\textbf{Question.} I want to treat a liquid metal as a mixture of classical ions and quantum electrons, and then reduce it to a fluid of ions alone. How does the quantal hypernetted-chain (QHNC) approximation produce the screening cloud $\rho(k)$ and the effective ion-ion potential? What does neutrality impose as $k\to0$, given that the electrons do not obey the classical fluctuation theorem? And what happens to $S_{ei}(k)$ in liquid Mg or Ga if $\rho(k)$ changes sign near the main peak of $S_{ii}(k)$?

\bigskip
\textbf{Answer.} The reduction consists in eliminating the electron row of a $2\times2$ response matrix. Problems 1 to 5 derive it and its long-wavelength limit, and Problem 6 applies it to models of the two metals.

\subsection*{Conventions}

Take a uniform, isotropic, stable mixture of classical ions (charge $Ze$, density $n_i$) and quantum electrons (mass $m$, density $n_e=Zn_i$), interacting through local pair potentials $v_{ab}$. Units are SI, $\beta=1/k_BT$, and transforms are $v(k)=\int v(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$, so that the Coulomb kernel is $u(k)=e^2/(\varepsilon_0k^2)$. With particle numbers $N_a$ and density fluctuations $\delta\hat n_a$, the structure factors are
\begin{equation}
S_{ab}(k)=\frac{\langle\delta\hat n_a(\mathbf k)\,\delta\hat n_b(-\mathbf k)\rangle}{\sqrt{N_aN_b}} .
\end{equation}
A value at $k=0$ means the limit $k\to0$.

Write the intrinsic free energy as $F=F_{\rm id}+F_{\rm ex}$, where $F_{\rm id}$ belongs to noninteracting classical ions and noninteracting quantum electrons. The direct correlation functions are
\begin{equation}
C_{ab}(|\mathbf r-\mathbf r'|)=-\beta\,\frac{\delta^2F_{\rm ex}}{\delta n_a(\mathbf r)\,\delta n_b(\mathbf r')} .
\end{equation}
The ideal electron gas responds to a weak potential energy $\phi_e$ by $\delta n_e(k)=-\Pi(k)\phi_e(k)$. Define $\chi_0(k)=\Pi(k)/(\beta n_e)$, which is positive and dimensionless and equals 1 for a classical gas.

\subsection*{Problem 1: the two-component Ornstein-Zernike relations}

Define the response matrix $X$ by $\delta n_a=-\beta\sum_b\sqrt{n_an_b}\,X_{ab}\,\phi_b$, where $\phi_b$ is a weak static potential energy acting on species $b$. Find $X^{-1}$, and identify the elements of $X$ that are structure factors.

\textbf{Solution.} Equilibrium requires $\delta F/\delta n_a+\phi_a=\mu_a$, with $\mu_a$ the chemical potential. Linearising gives $\sum_bK_{ab}\,\delta n_b=-\phi_a$, where $K$ is the matrix of second derivatives of $F$. In the order $(i,e)$,
\begin{equation}\label{eq:K}
\beta K=\begin{pmatrix}1/n_i-C_{ii}&-C_{ei}\\ -C_{ei}&1/(n_e\chi_0)-C_{ee}\end{pmatrix}.
\end{equation}
Comparison with the definition of $X$ gives $(X^{-1})_{ab}=\beta\sqrt{n_an_b}\,K_{ab}$, that is,
\begin{equation}\label{eq:oz}
\begin{pmatrix}1-n_iC_{ii}&-\sqrt{n_in_e}\,C_{ei}\\ -\sqrt{n_in_e}\,C_{ei}&1/\chi_0-n_eC_{ee}\end{pmatrix}
\begin{pmatrix}X_{ii}&X_{ei}\\ X_{ei}&X_{ee}\end{pmatrix}
=\begin{pmatrix}1&0\\0&1\end{pmatrix}.
\end{equation}

The positions $\mathbf R_j$ of classical ions are parameters in the trace over electron states. A potential on the ions therefore multiplies the weight of each ionic configuration by $e^{-\beta\Phi}$, with $\Phi=\sum_j\phi_i(\mathbf R_j)$. To first order any average changes by $\delta\langle A\rangle=-\beta\langle\delta A\,\delta\Phi\rangle$. Choosing for $A$ the ion density and then the electron density yields
\begin{equation}
X_{ii}=S_{ii},\qquad X_{ei}=S_{ei}.
\end{equation}
This argument does not extend to $X_{ee}$, because the electron density does not commute with the electron kinetic energy.

\subsection*{Problem 2: eliminating the electrons}

Express $S_{ei}$ and $X_{ee}$ through $S_{ii}$, and bring $S_{ii}$ into one-component form.

\textbf{Solution.} The first column of \eqref{eq:oz} reads
\begin{align}
(1-n_iC_{ii})S_{ii}-\sqrt{n_in_e}\,C_{ei}S_{ei}&=1,\label{eq:row1}\\
-\sqrt{n_in_e}\,C_{ei}S_{ii}+(1/\chi_0-n_eC_{ee})S_{ei}&=0.\label{eq:row2}
\end{align}
Since $\sqrt{n_in_e}=n_e/\sqrt Z$, equation \eqref{eq:row2} gives
\begin{equation}\label{eq:rho}
\boxed{S_{ei}(k)=\frac{\rho(k)}{\sqrt Z}\,S_{ii}(k),\qquad
\rho(k)=\frac{n_eC_{ei}\chi_0}{1-n_eC_{ee}\chi_0}.}
\end{equation}
By \eqref{eq:K}, $\rho=-K_{ei}/K_{ee}$. At $\phi_e=0$ an ionic density wave thus induces $\delta n_e(k)=\rho(k)\,\delta n_i(k)$, so $\rho$ is the electron cloud carried by each ion.

Inserting \eqref{eq:rho} into \eqref{eq:row1} produces the one-component Ornstein-Zernike relation
\begin{equation}\label{eq:ceff}
S_{ii}=\frac{1}{1-n_iC_{\rm eff}},\qquad C_{\rm eff}=C_{ii}+C_{ei}\,\rho .
\end{equation}
The lower right element of \eqref{eq:oz} gives
\begin{equation}\label{eq:xee}
X_{ee}=\frac{\rho^2}{Z}\,S_{ii}+\frac{\chi_0}{1-n_eC_{ee}\chi_0}.
\end{equation}
Stability makes $K$ positive definite, so $S_{ii}>0$ and $1-n_eC_{ee}\chi_0>0$. Hence $S_{ei}$, $\rho$ and $C_{ei}$ have the same sign and the same zeros at $k>0$.

\subsection*{Problem 3: the effective pair potential}

The HNC approximation truncates $F_{\rm ex}$ at second order in the deviations from the uniform densities. Within it, find the potential $v_{\rm eff}$ for which a one-component fluid at the same $n_i$ and $T$ has the ion-ion distribution function $g_{ii}$ of the mixture.

\textbf{Solution.} Fix one classical ion at the origin. It acts as an external potential and creates the profiles $n_ig_{ii}(r)$ and $n_eg_{ei}(r)$. With $h_{ab}=g_{ab}-1$,
\begin{equation}\label{eq:h}
n_ih_{ii}(k)=S_{ii}-1,\qquad n_eh_{ei}(k)=\sqrt Z\,S_{ei}=\rho\,S_{ii}.
\end{equation}
The equilibrium condition for the ions becomes
\begin{equation}
\ln g_{ii}(r)=-\beta v_{ii}(r)+\Gamma(r),\qquad
\Gamma(k)=n_iC_{ii}h_{ii}+n_eC_{ei}h_{ei}.
\end{equation}
Equations \eqref{eq:ceff} and \eqref{eq:h} imply $h_{ii}=C_{\rm eff}S_{ii}$, and therefore
\begin{equation}
\Gamma=C_{ii}(S_{ii}-1)+C_{ei}\rho S_{ii}=C_{\rm eff}S_{ii}-C_{ii}=h_{ii}-C_{ii}.
\end{equation}
A one-component fluid with the same $g_{ii}$ has the same $S_{ii}$, so its direct correlation function is $C_{\rm eff}$. Its HNC equation is
\begin{equation}\label{eq:hnc}
\ln g_{ii}=-\beta v_{\rm eff}+h_{ii}-C_{\rm eff}.
\end{equation}
Equating the two expressions for $\ln g_{ii}$ gives $\beta v_{\rm eff}=\beta v_{ii}-(C_{\rm eff}-C_{ii})$, or
\begin{equation}\label{eq:veff}
\boxed{\beta v_{\rm eff}(k)=\beta v_{ii}(k)-\frac{n_eC_{ei}^2\chi_0}{1-n_eC_{ee}\chi_0}.}
\end{equation}
The denominator is positive, so $v_{\rm eff}(k)\le v_{ii}(k)$. A bridge function added to both closures cancels in the subtraction, so \eqref{eq:veff} also holds when the two descriptions share the same bridge function.

The same truncation makes the electrons independent particles in the potential
\begin{equation}
w(k)=v_{ei}(k)-k_BT\,\bigl(n_iC_{ei}h_{ii}+n_eC_{ee}h_{ei}\bigr).
\end{equation}
Filling its eigenstates with the Fermi distribution gives $n_eg_{ei}(r)$, from which \eqref{eq:h} gives $\rho$ and \eqref{eq:rho} gives $C_{ei}$. Once $C_{ee}$ is supplied, this step and equations \eqref{eq:ceff}, \eqref{eq:hnc} and \eqref{eq:veff} form the closed QHNC set.

\subsection*{Problem 4: neutrality and compressibility}

Let $z_i=Z$ and $z_e=-1$, and suppose that $C_{ab}+\beta z_az_bu$ and $1/\chi_0$ have finite limits as $k\to0$. Find $\rho(0)$, $S_{ii}(0)$ and $X_{ee}(0)$.

\textbf{Solution.} Under this premise $K_{ab}=z_az_bu+f_{ab}$, with $f_{ab}$ finite. The limits $f_{ab}(0)$ are the second derivatives of the free-energy density $f(n_i,n_e)$ without the mean Coulomb energy, which vanishes in a uniform neutral state. Because $u\to\infty$,
\begin{equation}
\rho=\frac{Zu-f_{ei}}{u+f_{ee}}\;\longrightarrow\;Z .
\end{equation}
The cloud contains $Z$ electrons and neutralises its ion.

In $1/S_{ii}=\beta n_i\det K/K_{ee}$ the terms in $u^2$ cancel:
\begin{equation}
\frac1{S_{ii}}=\beta n_i\,\frac{u\,(f_{ii}+2Zf_{ei}+Z^2f_{ee})+f_{ii}f_{ee}-f_{ei}^2}{u+f_{ee}}
\;\longrightarrow\;\beta n_if''.
\end{equation}
Here $f''=f_{ii}+2Zf_{ei}+Z^2f_{ee}$, and primes denote derivatives of $f(n_i,Zn_i)$ along the neutral line. The pressure is $P=n_if'-f$, so the isothermal compressibility of the neutral mixture obeys $1/\chi_T=n_i\,dP/dn_i=n_i^2f''$. It follows that $S_{ii}(0)=n_ik_BT\chi_T$.

The last term of \eqref{eq:xee} equals $1/[\beta n_e(u+f_{ee})]$ and vanishes as $k^2$. With $\rho(0)=Z$ this leaves $X_{ee}(0)=ZS_{ii}(0)$.

\subsection*{Problem 5: from the electron response to $S_{ee}$}

Show that $S_{ee}(0)=X_{ee}(0)$ at any $T>0$, although the electrons are quantum particles.

\textbf{Solution.} Let $W(k,\omega)\ge0$ be the spectral weight of $X_{ee}$ on $\omega\ge0$, averaged over ionic configurations and including the static part at $\omega=0$. With $x=\beta\hbar\omega/2$, the spectral representation, the fluctuation-dissipation theorem and the $f$-sum rule for local potentials read
\begin{equation}
X_{ee}=\int W\,d\omega,\qquad
S_{ee}=\int W\,x\coth x\,d\omega,\qquad
\int\omega^2W\,d\omega=\frac{k^2}{\beta m}.
\end{equation}
The expansion $x\coth x=1+\sum_{j\ge1}2x^2/(x^2+\pi^2j^2)$ shows that $0\le x\coth x-1\le x^2/3$. Integrating against $W$ gives
\begin{equation}
0\le S_{ee}-X_{ee}\le\frac{\beta\hbar^2k^2}{12\,m}.
\end{equation}
The difference vanishes as $k\to0$, and with Problem 4,
\begin{equation}\label{eq:limits}
\boxed{\rho(0)=Z,\qquad S_{ee}(0)=\sqrt Z\,S_{ei}(0)=ZS_{ii}(0)=Zn_ik_BT\chi_T.}
\end{equation}
The HNC truncation entered \eqref{eq:veff}, but was used for neither \eqref{eq:rho} nor \eqref{eq:limits}.

\subsection*{Problem 6: models of liquid Mg and Ga}

Consider two model liquids at $T=1000$ K with the following assumed parameters. All numerical results belong to these models and not to the real metals.

\begin{center}
\begin{tabular}{lcc}
 & Mg model & Ga model\\ \hline
valence $Z$ & 2 & 3\\
ion density $n_i$ (nm$^{-3}$) & 40 & 50\\
core radius $r_c$ (nm) & 0.060 & 0.065\\
packing fraction $\eta$ & 0.45 & 0.45
\end{tabular}
\end{center}

In place of the self-consistent QHNC solution, adopt three premises.
\begin{itemize}
\item The electrons have $C_{ee}=-\beta u$, and $\Pi$ is the zero-temperature Lindhard function.
\item The ions have $v_{ii}=Z^2u$ and $C_{ei}=-\beta v_{ei}$, where $v_{ei}$ is zero inside $r_c$ and Coulombic outside. Its transform is $v_{ei}(k)=-Zu\cos kr_c$.
\item $C_{\rm eff}$ is the Percus-Yevick function of hard spheres with diameter $\sigma=(6\eta/\pi n_i)^{1/3}$.
\end{itemize}
Locate the first zero $k_0$ of $\rho$ relative to the main peak $k_p$ of $S_{ii}$, follow $S_{ei}$ across that peak, and evaluate the limits at $k=0$.

\textbf{Solution.} With $k_F=(3\pi^2n_e)^{1/3}$, the Bohr radius $a_0$ and $k_s^2=4k_F/(\pi a_0)$, the Lindhard function gives $u\Pi=k_s^2L(y)/k^2$, where $y=k/2k_F$ and
\begin{equation}
L(y)=\frac1{2y}\int_0^1s\ln\left|\frac{s+y}{s-y}\right|ds
=\frac12+\frac{1-y^2}{4y}\ln\left|\frac{1+y}{1-y}\right| .
\end{equation}
The integrand is positive, so $L>0$. Since $n_e\chi_0=\Pi/\beta$, equations \eqref{eq:rho} and \eqref{eq:veff} become
\begin{equation}\label{eq:model}
\rho(k)=\frac{Zk_s^2L}{k^2+k_s^2L}\cos kr_c,\qquad
v_{\rm eff}(k)=Z^2u\left[1-\frac{k_s^2L\cos^2kr_c}{k^2+k_s^2L}\right].
\end{equation}
The cloud therefore first changes sign at $k_0=\pi/(2r_c)$. There $S_{ei}$ vanishes and $v_{\rm eff}(k_0)=v_{ii}(k_0)$. At small $k$ the bracket tends to $k^2(r_c^2+k_s^{-2})$, which cancels the Coulomb divergence:
\begin{equation}
v_{\rm eff}(0)=\frac{Z^2e^2}{\varepsilon_0}\left(r_c^2+\frac1{k_s^2}\right).
\end{equation}

The Percus-Yevick solution is $C_{\rm eff}(r)=-(\lambda_1+\lambda_2s+\lambda_3s^3)$ for $s=r/\sigma<1$ and zero outside, with
\begin{equation}
\lambda_1=\frac{(1+2\eta)^2}{(1-\eta)^4},\qquad
\lambda_2=-\frac{6\eta(1+\eta/2)^2}{(1-\eta)^4},\qquad
\lambda_3=\frac{\eta\lambda_1}{2}.
\end{equation}
With $q=k\sigma$, equation \eqref{eq:ceff} gives
\begin{equation}
\frac1{S_{ii}}=1+\frac{24\eta}{q}\int_0^1(\lambda_1+\lambda_2s+\lambda_3s^3)\,s\sin qs\,ds .
\end{equation}
In both models $S_{ii}(0)=1/\lambda_1=0.0253$, and the main peak lies at $k_p\sigma=6.81$ with height 2.51. Equations \eqref{eq:rho}, \eqref{eq:limits} and \eqref{eq:model} then give the following values.

\begin{center}
\begin{tabular}{lcc}
 & Mg model & Ga model\\ \hline
$\sigma$ (nm) & 0.278 & 0.258\\
$k_F$ (nm$^{-1}$) & 13.3 & 16.4\\
$k_p$ (nm$^{-1}$) & 24.5 & 26.4\\
$k_0$ (nm$^{-1}$) & 26.2 & 24.2\\
$\rho(k_p)$ & $0.0504$ & $-0.129$\\
$S_{ei}(0.9\,k_p)$ & $0.14$ & $0.020$\\
$S_{ei}(k_p)$ & $0.090$ & $-0.19$\\
$S_{ei}(1.1\,k_p)$ & $-0.018$ & $-0.20$\\
$S_{ei}(0)$ & 0.0358 & 0.0439\\
$S_{ee}(0)$ & 0.0507 & 0.0760\\
$\chi_T$ (GPa$^{-1}$) & 0.0459 & 0.0367\\
$v_{\rm eff}(0)$ (eV\,nm$^3$) & 0.486 & 1.10
\end{tabular}
\end{center}

In both models $S_{ei}$ passes from positive to negative between $0.9\,k_p$ and $1.1\,k_p$. In the Mg model the zero lies above the peak, at $k_0/k_p=1.07$, so an ionic density wave of wave number $k_p$ carries an electron wave in phase with it. In the Ga model the zero lies below the peak, at $k_0/k_p=0.915$, so the electron wave is in antiphase and $S_{ei}(k_p)$ is negative.

A deep minimum of $S_{ei}$ lies just above $k_p$ in the Ga model, whereas the Mg model has a maximum just below $k_p$ and only a shallow negative lobe beyond its zero. The figure shows $S_{ei}=\rho S_{ii}/\sqrt Z$ against $k/k_p$ for the tabulated $Z$, $n_i$ and $r_c$, with the zeros $k_0$ marked. At the common packing fraction $\eta=0.45$ both models have the same $S_{ii}$ on this axis, so the difference between the curves comes entirely from the factor $\rho/\sqrt Z$.

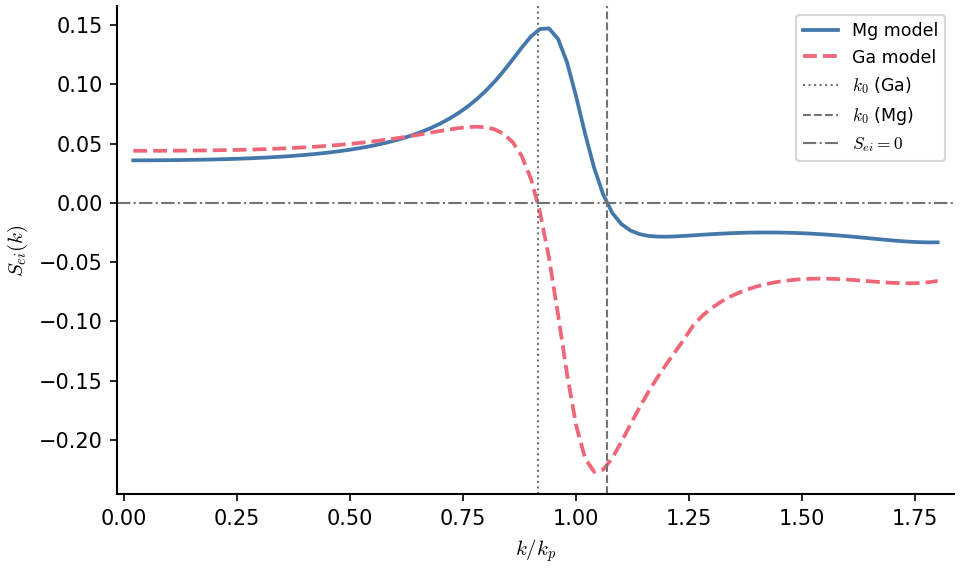

The two cases are separated by the core radius $\pi/(2k_p)$, which is 0.0641 nm in the Mg model and 0.0595 nm in the Ga model. The assumed $r_c$ lies below this value in the first and above it in the second. Since \eqref{eq:veff} is quadratic in $C_{ei}$, the electrons lower $v_{\rm eff}(k_p)$ in both models, while $S_{ei}(k_p)$, which has the sign of $C_{ei}$, is positive in one and negative in the other.